# How far does the threshold of a metal-gate n-MOSFET move on cooling?

**Question.** I have a lightly doped bulk silicon test transistor with $N_A$ = 10¹⁵ cm⁻³, a 20 nm oxide and a metal gate. How does its threshold voltage depend on temperature, and why does the slope get flatter in the cold? I'd like two derivations that don't lean on each other, and a check on dopant freeze-out.

## Answer

With all acceptors ionised,

$$V_{th}=\phi_m-\chi-\frac{kT}{q}\ln\frac{N_c}{N_A}+\gamma\sqrt{2\phi_F},\qquad \phi_F=\frac{kT}{q}\ln\frac{N_A}{n_i}.$$

**Conventions.** $q>0$ is the elementary charge. The gate work function $\phi_m$ and the electron affinity $\chi$ are in volts. $N_c$ and $N_v$ are the effective densities of states, $n_i$ is the intrinsic density, $E_g$ the band gap, $\varepsilon_s$ the permittivity of silicon, $C_{ox}$ the oxide capacitance per area, and $\gamma=\sqrt{2q\varepsilon_sN_A}/C_{ox}$. Source and body are grounded. The coordinate $x$ runs from the oxide into the silicon, and $\psi(x)$ is the downward band bending in volts, zero deep in the body. Threshold means that the electron density at the surface equals the hole density of the neutral, fully ionised body. For $n_i\ll N_A$ that density is $N_A$.

## Derivation 1: flat band plus a depleted block

Start from flat bands. The silicon work function is the distance from the vacuum level to the Fermi level, counted through the intrinsic level $E_i$:

$$V_{FB}=\phi_m-\chi-\frac{E_c-E_i}{q}-\phi_F .$$

Equating $n_i=N_ce^{-(E_c-E_i)/kT}$ with $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$ gives

$$\frac{E_c-E_i}{q}=\frac{E_g}{2q}+\frac{kT}{2q}\ln\frac{N_c}{N_v}.$$

The body has electron density $n_i^2/N_A$. Band bending multiplies it by $e^{q\psi/kT}$, so it reaches $N_A$ at the surface when $\psi_s=2\phi_F$.

Now treat the silicon as a block of charge density $-qN_A$ for $0<x<W$, neutral beyond. Poisson's equation is $\psi''=qN_A/\varepsilon_s$, with $\psi=\psi'=0$ at $W$. Integrating twice,

$$\psi=\frac{qN_A}{2\varepsilon_s}(W-x)^2,\qquad \psi_s=\frac{qN_AW^2}{2\varepsilon_s}.$$

The charge per area has magnitude $qN_AW=\sqrt{2q\varepsilon_sN_A\psi_s}$. Divided by $C_{ox}$, it is the oxide voltage $\gamma\sqrt{\psi_s}$. Hence

$$V_{th}=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F}.$$

Inserting $V_{FB}$ leaves one $\phi_F$ outside the root. The expression for $n_i$ turns it into

$$\phi_F=\frac{E_g}{2q}-\frac{kT}{q}\ln\frac{\sqrt{N_cN_v}}{N_A}.$$

The two terms $E_g/2q$ cancel. The logarithms combine as

$$\frac12\ln\frac{N_c}{N_v}+\ln\frac{\sqrt{N_cN_v}}{N_A}=\ln\frac{N_c}{N_A},$$

which is the stated result.

## Derivation 2: surface band edge plus an energy integral

This route needs neither a flat-band voltage nor a depletion width. At threshold the surface density is $N_A=N_ce^{-(E_c(0)-E_F)/kT}$, so

$$E_c(0)-E_F=kT\ln\frac{N_c}{N_A}.$$

The gate Fermi level lies $qV_G$ below that of the silicon. Going up by $q\phi_m$ to the vacuum level at the gate, then across the oxide, where the electron energy rises by $qV_{ox}$, leads to the vacuum level at the silicon surface:

$$E_F-qV_G+q\phi_m+qV_{ox}=E_c(0)+q\chi .$$

Therefore

$$V_G=\phi_m-\chi-\frac{kT}{q}\ln\frac{N_c}{N_A}+V_{ox}.$$

What remains is $V_{ox}=\varepsilon_sF_s/C_{ox}$, with $F_s$ the surface field in the silicon. Let $p_0$ and $n_0$ be the carrier densities in the neutral body and $u=q\psi/kT$. Keeping both mobile carriers and using $p_0-n_0=N_A$, the charge density is

$$\rho=-q\left[p_0(1-e^{-u})+n_0(e^{u}-1)\right].$$

Multiplying Poisson's equation by $\psi'$ and integrating from the body to the surface gives

$$\frac{\varepsilon_sF_s^2}{2}=kT\left[p_0(e^{-u_s}+u_s-1)+n_0(e^{u_s}-u_s-1)\right].$$

At threshold $n_0e^{u_s}=p_0$. The terms without $u_s$ as a factor then cancel, and the bracket is $(p_0-n_0)u_s=N_Au_s$.

The band bending follows from the distances between the Fermi level and the band edges, in the body and at the surface:

$$q\psi_s=E_g-kT\ln\frac{N_v}{N_A}-kT\ln\frac{N_c}{N_A}=2q\phi_F .$$

So $F_s=\sqrt{2qN_A(2\phi_F)/\varepsilon_s}$ and $V_{ox}=\gamma\sqrt{2\phi_F}$. This is the same threshold voltage.

## Why the slope flattens

Take $\phi_m$, $\chi$ and $E_g$ as independent of temperature, and $N_c,N_v\propto T^{3/2}$. Differentiation gives

$$\frac{dV_{th}}{dT}=-\frac{k}{q}\left[\ln\frac{N_c}{N_A}+\frac32\right]-\frac{\gamma}{\sqrt{2\phi_F}}\,\frac{k}{q}\left[\ln\frac{\sqrt{N_cN_v}}{N_A}+\frac32\right].$$

While $N_c$ and $N_v$ exceed $N_A$, both terms are negative, so the threshold rises on cooling. Both logarithms shrink as $T$ falls, and $\phi_F$ grows, so the slope becomes less steep. It doesn't reach zero in this range: its magnitude stays above $3k/2q$.

## What freeze-out changes

Let the acceptor level lie $E_A$ above the valence band, with degeneracy factor $g$. The ionised density is

$$N_A^-=\frac{N_A}{1+g(p/N_v)e^{E_A/kT}} .$$

Write $p_0=\nu N_A$ and drop the electrons in the body. Neutrality becomes $\nu(1+\lambda\nu)=1$, so

$$\nu=\frac{2}{1+\sqrt{1+4\lambda}},\qquad \lambda=\frac{gN_A}{N_v}e^{E_A/kT}.$$

Keep the surface criterion at electron density $N_A$. The surface-edge term then stays as it was, while the body Fermi level moves and $\psi_s=2\phi_F+(kT/q)\ln\nu$.

With $b=\lambda\nu=1/\nu-1$, the acceptor part of the energy integral is

$$\int_0^{u_s}\frac{du}{1+be^{-u}}=\ln\frac{e^{u_s}+b}{1+b}\simeq u_s+\ln\nu$$

for $be^{-u_s}\ll1$. The surface electrons add 1 and the holes subtract $\nu$. The last term of $V_{th}$ therefore changes to

$$\gamma\sqrt{2\phi_F+\frac{kT}{q}\left(2\ln\nu+1-\nu\right)} .$$

For $\nu=1$ the earlier formula returns. For $\nu<1$ the added bracket is negative, so freeze-out lowers the threshold.

## Numbers for your transistor

I use $E_g$ = 1.12 eV (compiled value at 300 K, Wing 2021) and a relative permittivity of 11.7 for silicon (compiled value, Ioffe Institute), both held fixed on cooling. The other parameters are assumed:

- $\phi_m$ = 4.5 V and $\chi$ = 4.0 V
- oxide relative permittivity 4
- $N_c$ = 3 × 10¹⁹ cm⁻³ and $N_v$ = 2 × 10¹⁹ cm⁻³ at 300 K
- $E_A$ = 50 meV and $g$ = 4

These give $\gamma^2$ = 10.6 mV. The threshold and slope columns below are for full ionisation; the last column is the correction to add to the threshold.

| $T$ (K) | $(kT/q)\ln(N_c/N_A)$ (mV) | $2\phi_F$ (V) | $V_{th}$ (mV) | slope (mV/K) | $\nu$ | freeze-out correction (mV) |
|---|---|---|---|---|---|---|
| 300 | 267 | 0.597 | 313 | −1.15 | 0.999 | −0.00238 |
| 77 | 54.9 | 1.01 | 549 | −0.926 | 0.441 | −0.367 |
| 20 | 10.8 | 1.10 | 597 | −0.731 | 4.65 × 10⁻⁶ | −2.01 |

With freeze-out included, the model threshold rises by 235 mV from 300 K to 77 K, and by 282 mV from 300 K to 20 K. At 20 K the freeze-out correction is less than one hundredth of that rise. Most of the rise comes from the surface-edge term, which contains neither the oxide thickness nor the gap.

The threshold voltage $V_{th}$ for full ionisation is plotted against temperature, with $N_A$ = 10¹⁵ cm⁻³, a 20 nm oxide and the other parameters as listed above, together with its tangent at 300 K. On cooling the threshold rises throughout but falls increasingly short of the tangent, by 38 mV at 20 K, because the slope flattens.

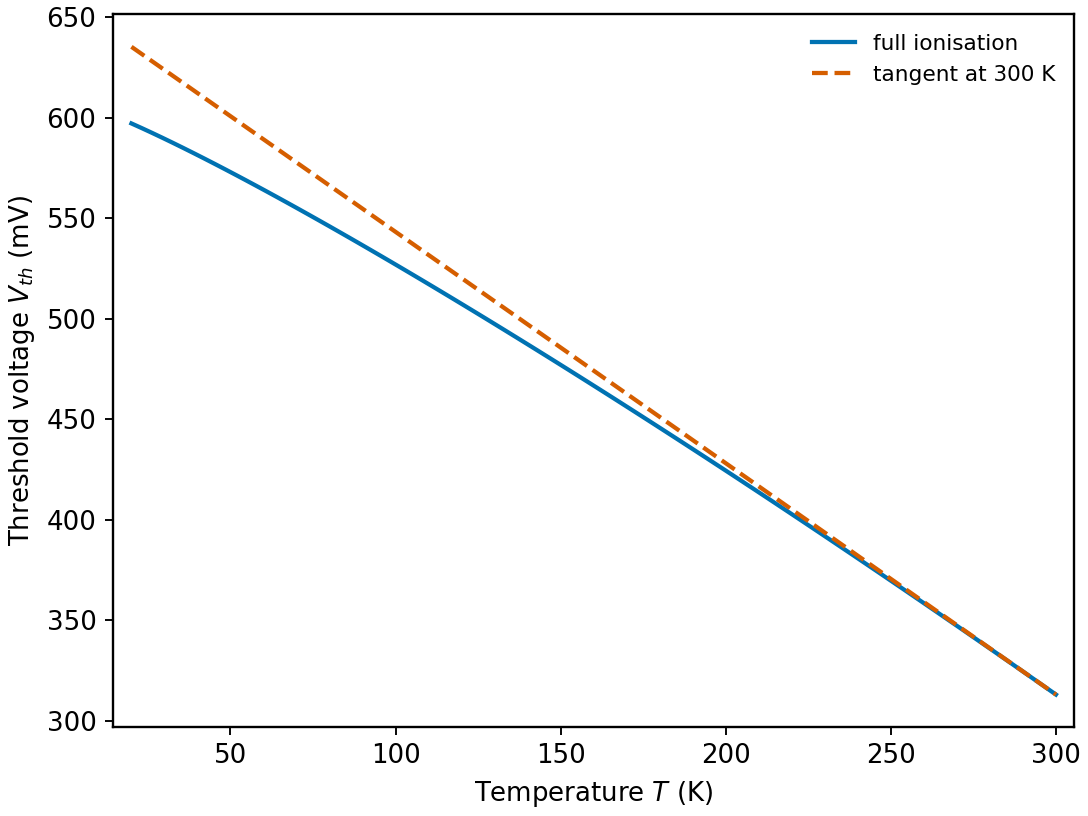

## What each route assumes

**Both routes** assume:

- thermal equilibrium in a uniformly doped, semi-infinite body below a long, wide gate
- an oxide without charge and an interface without traps
- parabolic bands without quantum confinement, and Boltzmann statistics, hence $N_A\ll N_c,N_v$
- $n_i\ll N_A$ and, outside the freeze-out section, full ionisation

**Derivation 1** also assumes a sharp depletion edge and leaves the mobile carriers out of the space charge.

**Derivation 2** needs neither of these. It keeps the carriers, and their contributions cancel at the chosen threshold. That cancellation is why the cruder charge model gives the same voltage there. With freeze-out the cancellation is incomplete, and the remainder is the term $1-\nu$ under the root.